# Worked example: a weak echo on a strong reflection

**Problem.** A film of amorphous silicon lies on crystalline silicon. Red laser light, with a wavelength of 632.8 nm in vacuum, falls on it straight from above. Some light reflects at the surface. Some crosses the film, reflects at the buried crystal and returns as an echo. From the data sheet below, find

1. the refractive index $n$ of the film,
2. the depth over which the film absorbs light,
3. the rule by which the brightness fringes fade as the film gets thicker.

The curves are calculated for flat layers, with rough optical values for silicon near 550 °C.

## The method: add arrows, then square

Problems of this class have one large steady wave and one small wave whose phase changes. Draw each as an arrow in the complex plane. The arrow's length is the wave's amplitude, its direction is the phase, and the total reflection $r$ is the sum of the arrows. A detector records only the squared length, $R=|r|^2$, which is the fraction of the light's power that is reflected.

If the steady arrow has length $a$, the echo has length $e$, and the angle between them is $\theta$, then

$$R=a^2+2ae\cos\theta+e^2.$$

On the data sheet the origin lies far off to the right. The total arrow starts there and ends on the curve, so moving left means a longer arrow and a brighter reflection. Each grey line joins points of equal $R$.

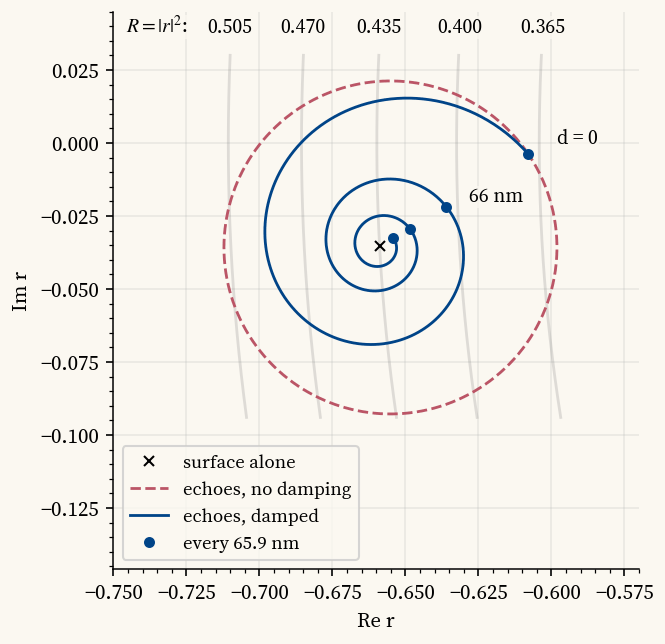

## Solution

**The cross: the steady arrow.** The cross marks the surface reflection alone, as for a film so thick that no echo returns. Follow the grey line beside it up to its label and take the square root. This gives $a=0.66$.

**The dashed circle: the echo turns.** Here the absorption on the way through the film has been switched off, as a comparison that the real film cannot offer. Thickening the film delays the echo, so its arrow turns without shrinking. The circle's radius is about 0.057. (Its centre misses the cross slightly, because light that bounces more than once in the film adds small extra echoes.)

Alone, this echo would carry $0.057^2\approx0.003$ of the incoming power, or 0.3%. Now see how many grey lines the circle crosses. The middle term of the formula explains the reach:

$$2ae=2\times0.66\times0.057\approx0.075,$$

up and down, so $R$ swings through about 0.15 in total. The strong reflection makes a very faint echo easy to detect.

**The dots: one turn measures the index.** Seen from the cross, all four blue dots lie in nearly the same direction. From one to the next, the echo has made one full turn. The film has grown by 65.9 nm, and the echo's path, down and back, by 131.8 nm. That must be one wavelength inside the film, $632.8\ \text{nm}/n$, so

$$n=\frac{632.8}{131.8}=4.80.$$

**The blue spiral: the echo shrinks.** From the cross to the dot at $d=0$, the steps are about 0.051 across and 0.031 up, which makes an arrow of length 0.060. Do the same for the third dot, two turns further in. You should find about 0.012, five times shorter.

Let $\alpha$ be the absorption coefficient: the intensity of a wave travelling a distance $z$ through the film falls as $e^{-\alpha z}$. Amplitude is the square root of intensity, so it falls as $e^{-\alpha z/2}$. The echo travels $z=2d$, and its arrow therefore shrinks as $e^{-\alpha d}$. With $d=131.8$ nm,

$$\alpha=\frac{\ln 5}{131.8\ \text{nm}}=0.0122\ \text{nm}^{-1},\qquad \frac1\alpha\approx 82\ \text{nm}.$$

The calculation was set up with 84 nm, so the reading is good to a few per cent.

**The grey lines: what the detector sees.** Do the fringes in $R$ fade like the echo's amplitude, by a factor of about 0.45 per turn, or like its intensity, by $0.45^2\approx0.20$?

Look at the far left of the spiral's outermost turn. It reaches about halfway between the lines for 0.470 and 0.505, which is 0.053 above the value at the cross. If intensity set the rule, the next turn would rise only $0.20\times0.053\approx0.011$ above the cross, less than a third of the way to the 0.470 line. Find where that turn actually reaches: it goes well past the halfway mark, to a rise of about 0.024. The ratio is

$$\frac{0.024}{0.053}\approx0.45.$$

The fringes follow the amplitude, $e^{-\alpha d}$. The grey lines show why: across the spiral they are almost straight and evenly spaced, so $R$ changes in proportion to the echo arrow, not to its square. Anyone who fitted measured fringes with $e^{-2\alpha d}$ would obtain half the true absorption coefficient.

**Running it backwards.** When such a film is heated, the crystal grows up into it and the film gets thinner. The reflection then follows the blue curve outwards, clockwise, and each fringe is about $1/0.45\approx2.2$ times as large as the one before. The journey ends at the dot that touches the dashed circle: with no film left to cross, there is nothing to damp the echo.